# Landing shift of an electron beam above a charged disc: solution key

**Problem.** A plane surface $z=0$ has zero potential except on a disc of radius $a$ = 500 µm, which is charged to $V_s$ = −5 V. A beam of accelerating voltage $U$ = 10 kV arrives along $-z$. Find the landing shift to first order in $V_s/U$, its scaling, its limits with their leading corrections, and the crossovers.

**Conventions.** $e>0$ is the elementary charge and the electron carries $-e$. The potential $\phi$ vanishes far above the surface, where the kinetic energy is $eU$ with $U>0$. The vector $\mathbf d$ points from the unperturbed landing point to the actual one, $r$ is the distance of the unperturbed point from the disc axis, and $d_r>0$ means outward. There is no space charge and no magnetic field. Parts 2 to 4 and part 6 are nonrelativistic.

## 1. Dimensional analysis

Let a grounded plane, transparent to the beam, stand at height $H$; the open half-space is $H\to\infty$. The available quantities are $a,r,H,V_s,U,e/m,c$. They give

$$\frac{\mathbf d}{a}=\mathbf F\!\left(\frac ra,\frac Ha,w,\varepsilon\right),\qquad w=\frac{V_s}{U},\quad \varepsilon=\frac{eU}{mc^2}.$$

Without $c$, the ratio $e/m$ is the only quantity containing time, so it drops out: the nonrelativistic shift is independent of the particle's mass. To first order in the surface potential, $\mathbf F$ is proportional to $w$.

## 2. The first-order law

To first order, the force $e\nabla\phi$ is evaluated on the straight path at constant speed $v$. An impulse received at height $z$ acts for the remaining time $z/v$. With $mv^2=2eU$,

$$\mathbf d=\frac{e}{mv^2}\int_0^\infty z\,\nabla_\perp\phi\,dz=\frac1{2U}\int_0^\infty z\,\nabla_\perp\phi\,dz .$$

The integrand is a transverse gradient at each $z$, so $\operatorname{curl}\mathbf d=0$. Laplace's equation gives $\nabla_\perp^2\phi=-\partial_z^2\phi$, and hence

$$\operatorname{div}\mathbf d=-\frac1{2U}\Big[z\,\partial_z\phi-\phi\Big]_0^\infty=-\frac{V_s(x,y)}{2U}.$$

The upper limit vanishes because a localised surface potential gives $\phi\propto z^{-2}$ at large $z$.

For the disc, $\mathbf d$ is radial by symmetry. The divergence theorem on a circle of radius $r$ gives

$$d_r=-\frac{V_s r}{4U}\quad(r\le a),\qquad d_r=-\frac{V_s a^2}{4Ur}\quad(r\ge a).$$

A negative disc pushes the beam outward.

## 3. Regimes of $r$ and $a$ in the open half-space

The magnitude rises linearly up to $r=a$ and falls as $1/r$ beyond. Its maximum is therefore at the edge:

$$|d|_{\max}=\frac{|V_s|a}{4U}.$$

For the stated disc this is 62.5 nm. At fixed $r$, the shift grows as $a^2$ while $a<r$ and is independent of $a$ once $a>r$. The crossover is $a=r$. Within the first-order law, neither branch has a further correction in $r/a$.

For an edge shift of at most 1 nm, the same formula requires $|V_s|\le 4U|d|/a$, which is 0.0800 V.

## 4. Regimes of the height $H$

**Solution with the plane.** The potential that equals $V_s$ on the disc, and zero on the rest of the surface and at $z=H$, is

$$\phi=V_sa\int_0^\infty J_1(ka)J_0(kr)\frac{\sinh k(H-z)}{\sinh kH}\,dk .$$

The beam is undeflected above the plane. Using

$$\int_0^H z\sinh k(H-z)\,dz=\frac{\sinh kH}{k^2}-\frac Hk ,$$

the first-order shift becomes

$$d_r=-\frac{V_sa}{2U}\int_0^\infty J_1(ka)J_1(kr)\left[\frac1k-\frac{H}{\sinh kH}\right]dk .$$

The $1/k$ term reproduces part 2.

**High plane, $H\gg a,r$.** Put $t=kH$ in the second term and use $J_1(x)\simeq x/2$. Since

$$\int_0^\infty\frac{t^2}{\sinh t}\,dt=4\sum_{j\ \rm odd}\frac1{j^3}=\frac{7\zeta(3)}2,$$

the leading corrections are

$$d_r\simeq-\frac{V_sr}{4U}\left[1-\frac{7\zeta(3)}4\frac{a^2}{H^2}\right]\ (r\le a),\qquad
d_r\simeq-\frac{V_sa^2}{4Ur}\left[1-\frac{7\zeta(3)}4\frac{r^2}{H^2}\right]\ (r\ge a).$$

**Series for $r\ge a$.** The partial fractions

$$\frac1k-\frac H{\sinh kH}=2k\sum_{n=1}^\infty\frac{(-1)^{n+1}}{k^2+(n\pi/H)^2}$$

turn the integral into

$$d_r=-\frac{V_sa}{U}\sum_{n=1}^\infty(-1)^{n+1}I_1\!\left(\frac{n\pi a}H\right)K_1\!\left(\frac{n\pi r}H\right).$$

**Far from the disc, $r\gg H$ and $r\gg a$.** The $n=1$ term leads, and the large-argument form of $K_1$ gives

$$d_r\simeq-\frac{V_sa}{U}\,I_1\!\left(\frac{\pi a}{H}\right)\sqrt{\frac{H}{2r}}\;e^{-\pi r/H}\left[1+\frac{3H}{8\pi r}\right].$$

The plane thus replaces the $1/r$ tail by an exponential one. Define the crossover as the radius at which the quadratic correction of the high-plane formula equals one:

$$r_\times=\frac{2H}{\sqrt{7\zeta(3)}} .$$

**Low plane, $H\ll a$.** At the edge, use $I_1(x)K_1(x)\simeq\frac1{2x}\left(1-\frac3{8x^2}\right)$, together with $\sum(-1)^{n+1}/n=\ln2$ and $\sum(-1)^{n+1}/n^3=\frac34\zeta(3)$:

$$d_r(a)\simeq-\frac{V_sH}{2\pi U}\left[\ln2-\frac{9\zeta(3)}{32\pi^2}\frac{H^2}{a^2}\right].$$

The edge shift now scales with $H$ instead of $a$. Equating the two leading edge values gives the crossover height

$$H_\times=\frac{\pi a}{2\ln2}.$$

**Numbers.** For the disc, $H_\times$ is 1.13 mm. With an assumed plane height of 10 mm, the model lies on the high side of this crossover, and $r_\times$ is 6.89 mm.

The shift with the plane nearly equals that in the open half-space close to the disc, but falls far below it beyond $r_\times$. Both are plotted against $r$ to first order in $V_s/U$ and without the relativistic factor, for $a$ = 500 µm, $V_s$ = −5 V, $U$ = 10 kV and, for the plane, $H$ = 10 mm. Both curves peak at the disc edge, $r=a$.

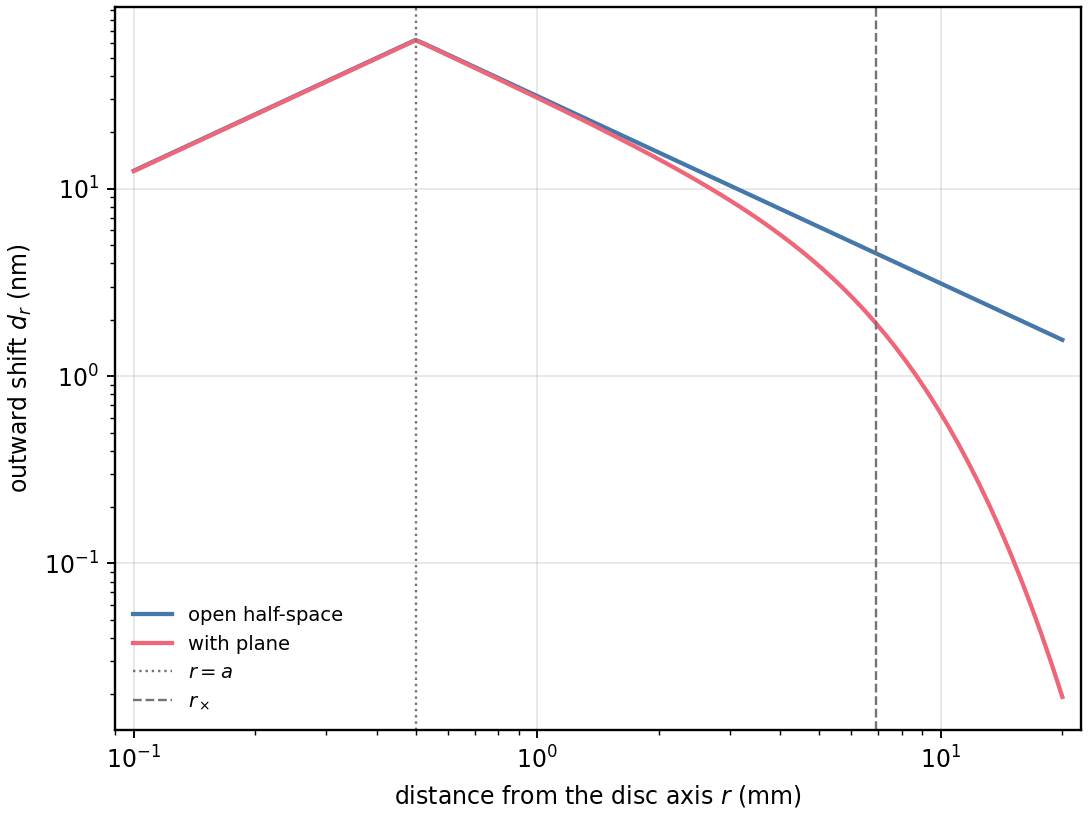

## 5. Regimes of the beam voltage $U$

At relativistic speed and first order in $V_s$, the transverse inertia is $\gamma m$ with constant $\gamma=1+\varepsilon$. The factor $mv^2$ in part 2 is replaced by

$$\gamma mv^2=mc^2\left(\gamma-\frac1\gamma\right)=eU\,\frac{2+\varepsilon}{1+\varepsilon}.$$

Every first-order shift, with or without the plane, is therefore multiplied by

$$C(\varepsilon)=\frac{2(1+\varepsilon)}{2+\varepsilon}.$$

- Small $\varepsilon$: $C\simeq1+\varepsilon/2$, so the law $d\propto1/U$ acquires a positive relative correction.
- Large $\varepsilon$: $C\simeq2(1-1/\varepsilon)$, so outside the disc in the open half-space $d_r\to-V_sa^2/(2Ur)$. The power of $U$ is the same, with twice the coefficient.
- Crossover: $C$ is halfway between its limits, $C=3/2$, at $\varepsilon=2$. This means $U=2mc^2/e$, or 1020 kV.

## 6. Regimes of the surface potential $V_s$

**Small $|w|$, near the axis.** Take the open half-space and $r_0\ll a$, where $r_0$ is the incident radius. Let $s=z/a$, and let primes denote $d/ds$. On the axis, the potential of part 4 with $H\to\infty$ is

$$\phi=V_sf(s),\qquad f=1-\frac{s}{\sqrt{1+s^2}} .$$

To linear order in $r$, Laplace's equation gives the radial force $-\tfrac12eV_sf''r/a^2$. Energy conservation gives $m\dot z^2=2eU(1+wf)$. Eliminating time yields

$$r''+\frac{wf'}{2(1+wf)}\,r'+\frac{wf''}{4(1+wf)}\,r=0 .$$

Insert $r=r_0(1+wr_1+w^2r_2)$, with $r_1,r_2\to0$ at large $s$. The first order gives $r_1=-f/4$. The second order gives

$$r_2''=\frac{f'^2}8+\frac{5ff''}{16}.$$

Two integrations, with $\int_0^\infty sf'^2ds=\int_0^\infty sff''ds=\frac14$, give

$$r_2(0)=\int_0^\infty s\,r_2''\,ds=\frac1{32}+\frac5{64}=\frac7{64}.$$

Since $f(0)=1$, the landing shift is

$$d_r=-\frac{V_sr_0}{4U}\left[1-\frac7{16}\frac{V_s}U\right]+O(w^3).$$

For a negative disc the correction increases the outward shift.

**Large negative $V_s$.** An electron on the axis feels no transverse force and has kinetic energy $e(U+V_sf)$. As $f$ rises monotonically from 0 to 1 on the way down, the electron reaches the surface with nonzero speed only if $U+V_s>0$. For $-V_s>U$ it turns back, and no landing shift exists. The crossover is $-V_s=U$. The second-order term would equal the first-order term at $|w|=16/7$, which lies beyond this turning condition.

## 7. Numbers for the stated disc

The relative corrections to the shift near the axis are as follows.

| Origin | Expression | Value in percent |
|---|---|---|
| relativistic inertia | $+\varepsilon/2$ | 0.978 |
| plane at the assumed height | $-7\zeta(3)a^2/(4H^2)$ | −0.526 |
| second order in $V_s/U$ | $-7V_s/(16U)$ | 0.0219 |

The relativistic term is the largest in magnitude and the second-order term the smallest.

The next table gives outward shifts to first order in $V_s$. The third column uses the integral or the series of part 4. The last column multiplies it by $C(\varepsilon)$.

| $r$ (mm) | open half-space (nm) | with plane (nm) | with plane and $C$ (nm) |
|---|---|---|---|
| 0.250 | 31.2 | 31.1 | 31.4 |
| 0.500 | 62.5 | 62.2 | 62.8 |
| 1 | 31.2 | 30.6 | 30.9 |
| 5 | 6.25 | 3.86 | 3.90 |
| 20 | 1.56 | 0.0194 | 0.0196 |

The last two columns belong to the model with the assumed plane height. In the last row, the shift with the plane is less than a tenth of the open half-space value, as the exponential tail of part 4 requires.

**Final answer.** In the open half-space, to first order in $V_s/U$ and for nonrelativistic speed,

$$\operatorname{div}\mathbf d=-\frac{V_s}{2U},\qquad\operatorname{curl}\mathbf d=0,\qquad d_r=-\frac{V_sa^2}{4Ur}\quad(r\ge a),$$

with a largest outward shift of 62.5 nm at the edge of the disc.